# Finding the daughter's mass from a photon decay

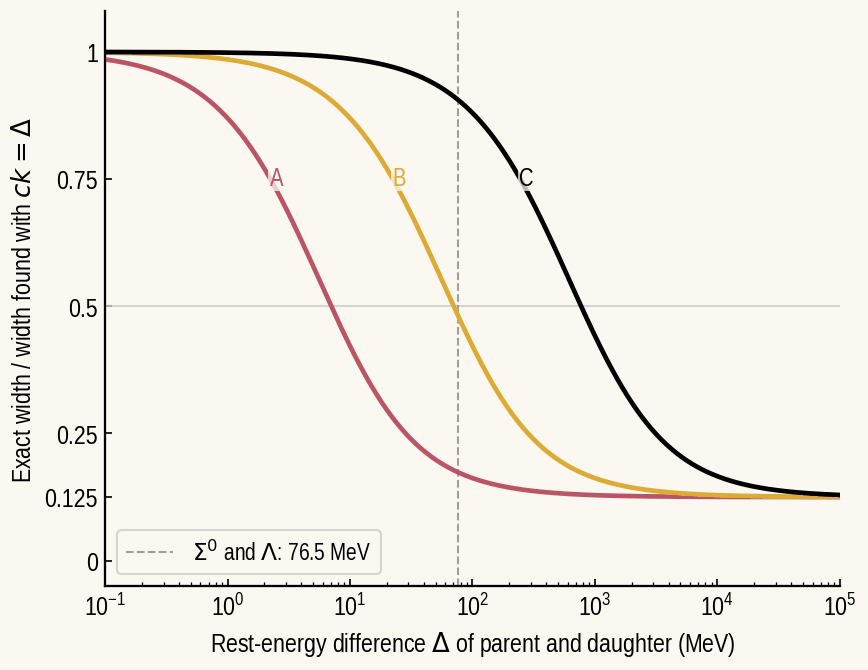

A particle at rest decays into a lighter daughter and one real photon. Both particles have spin 1/2 and the same parity. At lowest order, with a fixed transition moment, the width is proportional to $(ck)^n$, where $ck$ is the photon energy. Each curve divides the width at the true photon energy by the width obtained when $ck$ is set equal to the rest-energy difference $\Delta$.

One curve belongs to the $\Lambda$ as daughter, with its rest energy rounded to 1100 MeV. The other two belong to invented daughters.

**Task.** Find the exponent $n$. Then decide which curve is the $\Lambda$, and find the rest energies of the other two daughters.

## Line of reasoning

**The exponent is in the floor.** Far to the right, the daughter's rest energy $m$ is negligible beside $\Delta$. Photon and daughter have opposite momenta of equal size, so they share the energy equally and $ck=\Delta/2$. The curves must therefore level off at $(1/2)^n$. Count how many halvings lead from the upper plateau to the common floor: three. The width grows as the cube of the photon energy.

**The mass is in the position.** Conservation of energy and momentum gives

$$\frac{ck}{\Delta}=\frac{\Delta+2m}{2(\Delta+m)}.$$

Only the ratio $\Delta/m$ matters. On a logarithmic axis, a heavier daughter shifts the whole curve to the right without changing its form.

The grey horizontal line provides a convenient marker. There the cube of $ck/\Delta$ is $1/2$, so $ck/\Delta=0.794$, which requires $\Delta=0.70\,m$. Read where a curve crosses the grey line, divide by 0.70, and you have the daughter's rest energy.

For the $\Lambda$ the crossing should lie near $0.70\times1100\approx770$ MeV. Only one curve passes there.

**Answer.** $n=3$; C is the $\Lambda$; the daughters of A and B have rest energies of about 10 and 100 MeV.

## A new case

An invented parent lies 350 MeV above a daughter of rest energy 5000 MeV. By what factor is the width overestimated if $ck$ is replaced by $\Delta$?

No fourth curve is needed. Here $\Delta/m=0.07$, and the decay $\Sigma^0\to\Lambda\gamma$ has nearly the same ratio, $76.5/1100$. The answer is therefore already drawn where C meets the dashed line. Take the inverse of the height there: the width comes out too large by a factor of about 1.1.

Curve A offers a check. Its daughter has the same $\Delta/m$ at $\Delta=0.7$ MeV, and the curve stands at the same height there. An energy difference 500 times smaller than in the new case calls for the same correction, because the daughter's rest energy is 500 times smaller too.